\section{Partition function of a $^2\Pi$ molecule in Hund's case (a)}

A diatomic molecule in a $^2\Pi$ term has two rotational ladders, separated by the spin--orbit energy. The rotational and electronic sums are therefore taken together. The sum below is derived from the molecular Hamiltonian, expanded at high temperature, and used to find the heat capacity.

\subsection{Premises and conventions}

\begin{enumerate}
\item The molecule is heteronuclear and stays in one vibrational state of one $^2\Pi$ electronic term, with spin $S=1/2$. It rotates rigidly. Translation and the constant factor from nuclear spin are left out of $q$.
\item Angular momenta are measured in units of $\hbar$, and $z$ is the internuclear axis. The projections of $\mathbf L$, $\mathbf S$ and $\mathbf J$ on it are $\Lambda=\pm1$, $\Sigma=\pm\tfrac12$ and $\Lambda+\Sigma$.
\item The Hamiltonian, apart from a constant, is
\begin{equation}
H=A L_zS_z+B\left(R_x^2+R_y^2\right),\qquad \mathbf R=\mathbf J-\mathbf L-\mathbf S ,
\label{eq:H}
\end{equation}
where $A$ and $B>0$ are energies. The nuclear rotation $\mathbf R$ has no component along $z$.
\item In case (a) the basis states have definite $\Lambda$, $\Sigma$ and $J$, and the parts of $H$ that are off-diagonal in this basis are dropped. The effect of the coupling between the two ladders is worked out in a later subsection.
\end{enumerate}

The term is called regular for $A>0$ and inverted for $A<0$. The abbreviations
\begin{equation}
\Delta=|A|,\qquad \theta_r=\frac{B}{k},\qquad y=\frac{B}{kT}=\frac{\theta_r}{T},\qquad x=\frac{\Delta}{kT}
\label{eq:defs}
\end{equation}
are used throughout.

\subsection{Levels and degeneracies}

Expanding the rotational operator in \eqref{eq:H} gives
\begin{align}
R_x^2+R_y^2={}&(\mathbf J^2-J_z^2)+(\mathbf S^2-S_z^2)+(L_x^2+L_y^2)\nonumber\\
&-2(J_xS_x+J_yS_y)-2(J_xL_x+J_yL_y)+2(L_xS_x+L_yS_y).
\label{eq:R2}
\end{align}
The last two brackets change $\Lambda$ by one unit, so they have no elements within the $^2\Pi$ term. The bracket $J_xS_x+J_yS_y$ changes $\Sigma$ by one unit, so it has no diagonal element. The first line is diagonal within the term. Its second bracket equals $S(S+1)-\Sigma^2=\tfrac34-\tfrac14=\tfrac12$ for both values of $\Sigma$. Its third bracket has the same expectation value for $\Lambda=1$ and $\Lambda=-1$, by reflection in a plane through the axis. Both are common constants and are absorbed in the zero of energy. With $\Omega=|\Lambda+\Sigma|$ the levels are
\begin{equation}
E=A\Lambda\Sigma+B\left[J(J+1)-\Omega^2\right],\qquad J=\Omega,\ \Omega+1,\ \Omega+2,\dots
\label{eq:levels}
\end{equation}
The lower bound on $J$ holds because $\Omega$ is the magnitude of a projection of $\mathbf J$.

Four combinations of $\Lambda$ and $\Sigma$ occur. Parallel projections give $\Omega=3/2$ and $A\Lambda\Sigma=A/2$. Antiparallel projections give $\Omega=1/2$ and $A\Lambda\Sigma=-A/2$. Each value of $\Omega$ thus belongs to two states, which differ by reversal of both projections. With the $2J+1$ orientations in space, each level has degeneracy
\begin{equation}
g_J=2(2J+1).
\label{eq:g}
\end{equation}
The nuclei are distinguishable, so no exchange symmetry removes any of these states.

The origin of a ladder is defined as the value $A\Lambda\Sigma$, and $\Delta$ is the distance between the two origins. The lowest level of a ladder has $J=\Omega$ and lies $B[\Omega(\Omega+1)-\Omega^2]=B\Omega$ above its origin. In an inverted term the $\Omega=3/2$ ladder is the lower one, and the distance between the lowest levels of the two ladders is
\begin{equation}
\left(\Delta+\tfrac12B\right)-\tfrac32B=\Delta-B .
\label{eq:gap}
\end{equation}
In a regular term the same step gives $\Delta+B$.

\subsection{The sum over one ladder}

Apart from the factor 2 in \eqref{eq:g}, a ladder contributes
\begin{equation}
S_\Omega(y)=\sum_{J=\Omega}^{\infty}(2J+1)\,e^{-y[J(J+1)-\Omega^2]} .
\label{eq:S}
\end{equation}
Put $n=J+\tfrac12$ and $N=\Omega+\tfrac12$. Both are integers, and $J(J+1)=n^2-\tfrac14$. Then
\begin{equation}
S_\Omega(y)=e^{y(\Omega^2+1/4)}\sum_{n=N}^{\infty}f(n),\qquad f(n)=2n\,e^{-yn^2}.
\label{eq:Sn}
\end{equation}
The function $f$ is smooth, and it and its derivatives vanish at infinity. The Euler--Maclaurin formula therefore gives
\begin{equation}
\sum_{n=N}^{\infty}f(n)=\int_N^\infty f\,dn+\frac{f(N)}2-\frac{f'(N)}{12}+\frac{f'''(N)}{720}+O(y^2).
\label{eq:EM}
\end{equation}
The order of the remainder follows from scaling. Since $f(n)=y^{-1/2}\varphi(\sqrt y\,n)$ with $\varphi(s)=2s\,e^{-s^2}$, the integral of $|f^{(6)}|$ is at most of order $y^2$. The next boundary term contains $f^{(5)}(N)$, which is also of order $y^2$.

The ingredients are
\begin{align}
\int_N^\infty f\,dn&=\frac{e^{-yN^2}}{y}, & f(N)&=2N e^{-yN^2},\nonumber\\
f'(N)&=(2-4yN^2)e^{-yN^2}, & f'''(N)&=\left[-12y+O(y^2)\right]e^{-yN^2}.
\label{eq:parts}
\end{align}
The exponentials combine through $\Omega^2+\tfrac14-N^2=-\Omega$. Inserting \eqref{eq:parts} into \eqref{eq:Sn} gives
\begin{equation}
S_\Omega=\frac{e^{-y\Omega}}{y}\left[1+y\left(N-\frac16\right)+y^2\left(\frac{N^2}{3}-\frac1{60}\right)+O(y^3)\right].
\label{eq:mid}
\end{equation}
Here $N-\tfrac16=\Omega+\tfrac13$. Expand $e^{-y\Omega}=1-y\Omega+\tfrac12y^2\Omega^2+O(y^3)$ and multiply. The coefficient of $y$ in the product is $\Omega+\tfrac13-\Omega=\tfrac13$. The coefficient of $y^2$ is
\begin{equation}
\frac{\Omega^2}{2}-\Omega\left(\Omega+\frac13\right)+\frac13\left(\Omega^2+\Omega+\frac14\right)-\frac1{60}
=\frac1{15}-\frac{\Omega^2}{6}.
\label{eq:c2}
\end{equation}
The terms linear in $\Omega$ cancel, and the ladder sum is
\begin{equation}
S_\Omega(y)=\frac1y\left[1+\frac y3+y^2\left(\frac1{15}-\frac{\Omega^2}{6}\right)+O(y^3)\right].
\label{eq:ladder}
\end{equation}
The two ladders agree through the term $y/3$. The later start of the $\Omega=3/2$ ladder is compensated to this order by the term $-B\Omega^2$ in its energies. The coefficients of $y^2$ are $1/40$ for $\Omega=1/2$ and $-37/120$ for $\Omega=3/2$.

\subsection{The complete partition function}

Let the zero of energy be the origin of the lower ladder, and let $\Omega_<$ and $\Omega_>$ be the values of $\Omega$ in the lower and upper ladder. Then
\begin{equation}
q=2\left[S_{\Omega_<}(y)+e^{-x}S_{\Omega_>}(y)\right].
\label{eq:qexact}
\end{equation}
For an inverted term, $\Omega_<=3/2$ and $\Omega_>=1/2$, so that
\begin{equation}
q=\frac2y\left\{\left(1+\frac y3\right)\left(1+e^{-x}\right)+y^2\left(-\frac{37}{120}+\frac{e^{-x}}{40}\right)+O(y^3)\right\}.
\label{eq:qinv}
\end{equation}
For a regular term the two coefficients of $y^2$ change places. At leading order in $y$, both cases give
\begin{equation}
\boxed{\,q\simeq\frac{2T}{\theta_r}\left(1+e^{-\Delta/kT}\right)\,}
\label{eq:main}
\end{equation}
This is a rotational factor $T/\theta_r$ times an electronic factor $2(1+e^{-\Delta/kT})$. For $kT\ll\Delta$ with $y$ still small, $q$ tends to $2T/\theta_r$. For $kT\gg\Delta$ it tends to $4T/\theta_r$, which counts all four combinations of $\Lambda$ and $\Sigma$.

The sign of $A$ first matters one step beyond the factor $1+y/3$. With $S_{3/2}-S_{1/2}=-y/3+O(y^2)$, equation \eqref{eq:qexact} gives, for equal $\Delta$ and $B$,
\begin{equation}
q_{\rm inverted}-q_{\rm regular}=-\frac{2y}{3}\left(1-e^{-x}\right)+O(y^2).
\label{eq:sign}
\end{equation}

\subsection{Effect of the coupling between the ladders}

The term $-2B(J_xS_x+J_yS_y)$, dropped so far, connects $\Omega=1/2$ and $\Omega=3/2$ at equal $J$ and equal $\Lambda$. Written with raising and lowering operators, its matrix element has magnitude
\begin{equation}
V_n=B\sqrt{J(J+1)-\tfrac34}=B\sqrt{n^2-1}.
\label{eq:V}
\end{equation}
For an inverted term, \eqref{eq:levels} puts the coupled levels $\Delta+2B$ apart. Second-order perturbation theory lowers the lower level and raises the upper one by $V_n^2/(\Delta+2B)$.

Let $y\to0$ at fixed $x$. The thermally weighted values of $n^2$ are of order $1/y$, so $(V_n/\Delta)^2$ is of order $y$. Levels with $V_n$ comparable to $\Delta$ have $yn^2$ of order $x^2/y$ and exponentially small weight. To first order in $y$ it thus suffices to replace $V_n^2$ by $B^2n^2$ and the level distance by $\Delta$. With the degeneracy $2(2J+1)=4n$, the change of $q$ is
\begin{equation}
\delta q=\frac{B^2}{\Delta kT}\left(1-e^{-x}\right)\int_0^\infty4n^3e^{-yn^2}dn
=\frac{y^2}{x}\left(1-e^{-x}\right)\frac{2}{y^2}
=\frac2x\left(1-e^{-x}\right).
\label{eq:dq}
\end{equation}
Divided by \eqref{eq:main}, this becomes
\begin{equation}
\frac{\delta q}{q}=\frac yx\tanh\frac x2\le\frac y2 ,
\label{eq:rel}
\end{equation}
where the bound follows from $\tanh s\le s$ for $s\ge0$. The coupling thus leaves the leading result \eqref{eq:main} unchanged. Its correction is of the same order in $y$ as the term $y/3$. The higher terms in \eqref{eq:qinv} accordingly describe the diagonal case (a) Hamiltonian, and a calculation to first order in $y$ with the coupling needs both corrections.

\subsection{Energy and heat capacity}

For an ideal gas, the molar internal energy from $q$, measured from the origin of the lower ladder, is $U=RT^2\,d\ln q/dT$. The leading result \eqref{eq:main} gives
\begin{equation}
U=RT+\frac{N_{\rm A}\Delta}{e^{x}+1}.
\label{eq:U}
\end{equation}
The second term is $N_{\rm A}\Delta$ times the fraction of molecules in the upper ladder. Differentiation with $dx/dT=-x/T$ yields
\begin{equation}
\frac{C}{R}=1+c(x),\qquad c(x)=\frac{x^2e^x}{(1+e^x)^2}=\frac{(x/2)^2}{\cosh^2(x/2)} .
\label{eq:C}
\end{equation}
The factor $1+y/3$ adds $\theta_r/(3T)$ to $\ln q$ at first order. This shifts $U$ by the constant $-R\theta_r/3$ and leaves $C$ unchanged at that order.

To find the maximum of the electronic part $c$, put $u=x/2$, so that $c=u^2/\cosh^2u$ and
\begin{equation}
\frac{d\ln c}{du}=\frac2u-2\tanh u .
\label{eq:dlnc}
\end{equation}
The product $u\tanh u$ increases steadily from zero without bound for $u>0$. The derivative therefore changes sign once, from positive to negative, at the root $u_*$ of
\begin{equation}
u_*\tanh u_*=1 .
\label{eq:ustar}
\end{equation}
At this root $1/\cosh^2u_*=1-\tanh^2u_*=1-1/u_*^2$. The peak height and temperature are
\begin{equation}
c_{\max}=u_*^2-1,\qquad T_*=\frac{\Delta}{2ku_*}.
\label{eq:peak}
\end{equation}
The numerical root is $u_*=$ 1.1997, which gives $c_{\max}=$ 0.4392 and $kT_*/\Delta=$ 0.4168. The height does not depend on $\Delta$, because $c$ depends on $\Delta$ and $T$ only through $x=\Delta/kT$.

\subsection{Numerical illustration: a model of the SH radical}

Take a model of SH with an inverted $^2\Pi$ term, an assumed splitting $\Delta/hc=$ 377 cm$^{-1}$ between the ladder origins, and an assumed rotational constant $B/hc=$ 10 cm$^{-1}$. The numbers that follow belong to this model. By \eqref{eq:gap}, the lowest levels of its two ladders are 367 cm$^{-1}$ apart. The characteristic temperatures are $\theta_r=$ 14.4 K and $\Delta/k=$ 542 K.

At $T=$ 300 K the parameters are $y=$ 0.04796 and $x=$ 1.808. The partition function, with its zero at the origin of the lower ladder, takes the following values:

\begin{center}
\begin{tabular}{ll}
Calculation & $q$\\
\hline
Leading result \eqref{eq:main} & 48.540\\
Series \eqref{eq:qinv} through $y^2$ & 49.287\\
Direct sum \eqref{eq:qexact} & 49.286\\
Leading result with $y/3$ term and $\delta q$ & 50.241\\
Direct sum with coupled ladders & 50.253
\end{tabular}
\end{center}

The last line uses the eigenvalues of the two-by-two energy matrix at each $J\ge3/2$, with off-diagonal element $V_n$, and the single uncoupled $\Omega=1/2$ level at $J=1/2$.

At leading order the upper ladder holds a fraction $1/(e^x+1)=$ 0.141 of the molecules. Equation \eqref{eq:C} gives an electronic heat capacity of 0.396 $R$ and, with rotation, $C=$ 1.396 $R$. The energy fluctuations in the direct case (a) sum give $C=$ 1.394 $R$. The electronic peak of the model, of height 0.439 $R$, lies at $T_*=$ 226 K.

Differentiation of the internal energy \eqref{eq:U} gives the heat capacity \eqref{eq:C}, which is plotted here against temperature together with the result of the direct case (a) sum, for the inverted model term with $\Delta/hc=$ 377 cm$^{-1}$ and $B/hc=$ 10 cm$^{-1}$ held fixed. The two curves nearly coincide around the electronic peak at $T_*$ and above it. Towards low temperature the direct sum falls away while the leading result tends to $C=R$, because $y$ is no longer small there.

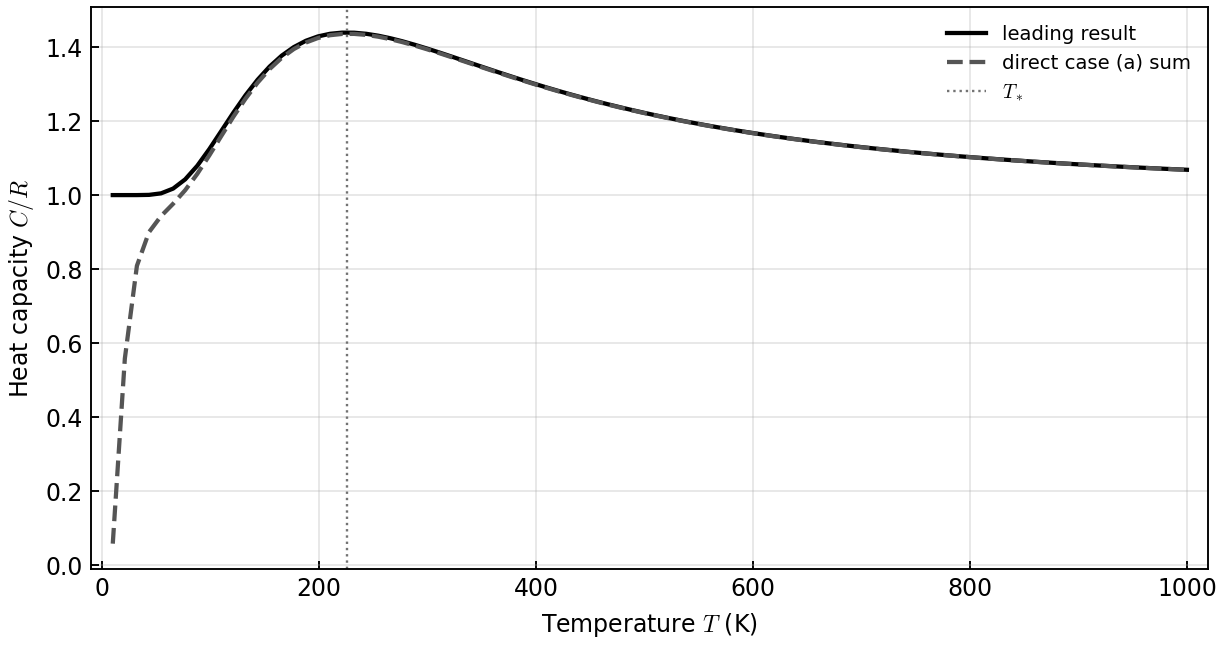

